\section*{Defect-limited selective thickness: W nuclei on SiO$_2$}

\subsection*{Problem}

Alternating WF$_6$ and silane pulses deposit W on a growth area (a planar W surface) and, unintentionally, on neighbouring SiO$_2$. Model premises:
\begin{itemize}
\item The growth area gains a planar film of thickness $h=Gn$ in $n$ cycles, with no delay. Assumed growth per cycle: $G=0.5$ nm.
\item On SiO$_2$, W sits in hemispherical nuclei. Each starts with zero radius and grows radially by $G$ per cycle. Nuclei do not overlap.
\item Film and nuclei have the same density, so volume per area measures the amount of W.
\item Initial defects, assumed density $N_0=100\ \mu\mathrm{m}^{-2}$, each start a nucleus at $n=0$.
\item New nuclei appear at a constant rate, assumed $J=10\ \mu\mathrm{m}^{-2}$ per cycle. $J$ counts nuclei per total SiO$_2$ area.
\item $n$ is a continuous, dimensionless variable; results are rounded down to whole cycles at the end.
\end{itemize}
With $V$ the W volume per SiO$_2$ area, selectivity is defined as
\begin{equation}
S=\frac{h-V}{h+V}.
\end{equation}
The required selectivity is $S^*=0.9$. Find the largest allowed film thickness for

(a) initial defects alone ($J=0$);

(b) continuous nucleation alone ($N_0=0$);

(c) both together.

(d) By what factor must $N_0$ in (a), or $J$ in (b), fall to double the allowed thickness?

\subsection*{Solution}

\textbf{Selectivity as a volume limit.} Let $x=V/h$, the ratio of W amounts on the two areas. Then
\begin{equation}
S=\frac{1-x}{1+x},\qquad 1-S=\frac{2x}{1+x},\qquad x^*=\frac{1-S^*}{1+S^*}=0.0526.
\end{equation}
$S$ falls as $x$ rises, so the requirement is $x\le x^*$.

\textbf{Initial defects.} At thickness $h$ every nucleus has radius $h$ and volume $2\pi h^3/3$:
\begin{equation}
V_N=\frac{2\pi}{3}N_0h^3,\qquad x_N=\frac{2\pi}{3}N_0h^2.
\end{equation}

\textbf{Continuous nucleation.} A nucleus born at cycle $m$ has radius $G(n-m)=h-Gm$. Sum over birth cycles:
\begin{equation}
V_J=\int_0^{h/G}J\,\frac{2\pi}{3}(h-Gm)^3\,dm=\frac{\pi Jh^4}{6G},\qquad x_J=\frac{\pi Jh^3}{6G}.
\end{equation}
Units: $J$ is an inverse area and $G$ a length, since cycles are counted as pure numbers. Hence $x_J$ is dimensionless.

\textbf{Small-loss form.} For $x\ll1$, $1-S\simeq2x$:
\begin{equation}
1-S\simeq\frac{4\pi}{3}N_0h^2\quad\text{(defects)},\qquad
1-S\simeq\frac{\pi Jh^3}{3G}\quad\text{(continuous)}.
\end{equation}
The numbers below use the full relation for $x^*$.

\textbf{(a)} Set $x_N=x^*$:
\begin{equation}
h_N=\sqrt{\frac{3x^*}{2\pi N_0}}=\sqrt{251\ \mathrm{nm}^2}=15.9\ \mathrm{nm}.
\end{equation}
The small-loss form gives $15.5$ nm. It is lower by the factor $\sqrt{(1+S^*)/2}$, because it replaces $x^*$ by $(1-S^*)/2$.

\textbf{(b)} Set $x_J=x^*$:
\begin{equation}
h_J=\left(\frac{6Gx^*}{\pi J}\right)^{1/3}=\left(5030\ \mathrm{nm}^3\right)^{1/3}=17.1\ \mathrm{nm}.
\end{equation}

\textbf{(c)} Volumes add, so $x_N+x_J=x^*$. Divide by $x^*$ and insert $h_N$ and $h_J$:
\begin{equation}
\left(\frac{h}{h_N}\right)^2+\left(\frac{h}{h_J}\right)^3=1.
\end{equation}
The left side rises with $h$, so there is one positive root:
\begin{equation}
h_{NJ}=0.785\,h_N=12.4\ \mathrm{nm}.
\end{equation}

\textbf{Whole cycles and overlap check.} Divide each thickness by $G$ and round down. For the overlap check, place all nuclei present at the limit on a square lattice of spacing $a=(N_0+Jh/G)^{-1/2}$, with the absent source set to zero. No radius exceeds $h$, so $a>2h$ suffices to prevent overlap.

\begin{center}
\begin{tabular}{lcccc}
Case & $h$ (nm) & whole cycles & $a$ (nm) & $2h$ (nm)\\
\hline
(a) & 15.9 & 31 & 100 & 31.7\\
(b) & 17.1 & 34 & 54.0 & 34.3\\
(c) & 12.4 & 24 & 53.5 & 24.9
\end{tabular}
\end{center}

All three cases satisfy $a>2h$ on this lattice. In case (c), $S=0.908$ after 24 cycles and $S=0.899$ after one more: the next cycle breaks the requirement.

The curve for both sources together reaches the required $S^*$ first, at $h=12.4$ nm, followed by initial defects alone at 15.9 nm and continuous nucleation alone at 17.1 nm. Plotted is the selectivity $S$ against film thickness $h$ at $G=0.5$ nm, with $N_0=100\ \mu\mathrm{m}^{-2}$ and $J=10\ \mu\mathrm{m}^{-2}$ per cycle wherever the source is present.

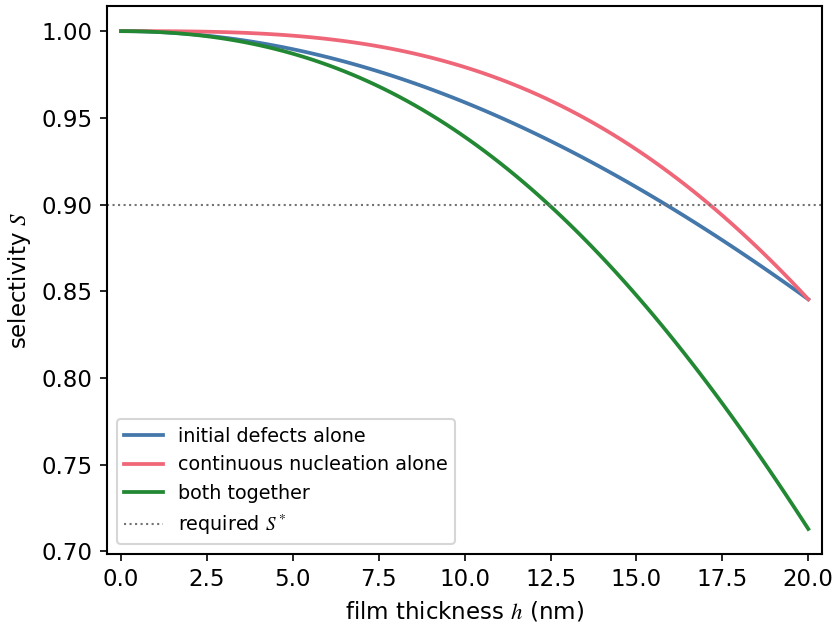

\textbf{(d)} At fixed $S^*$ and $G$,
\begin{equation}
h_N\propto N_0^{-1/2},\qquad h_J\propto J^{-1/3}.
\end{equation}
Doubling $h_N$ requires $N_0$ to fall by a factor of 4. Doubling $h_J$ requires $J$ to fall by a factor of 8.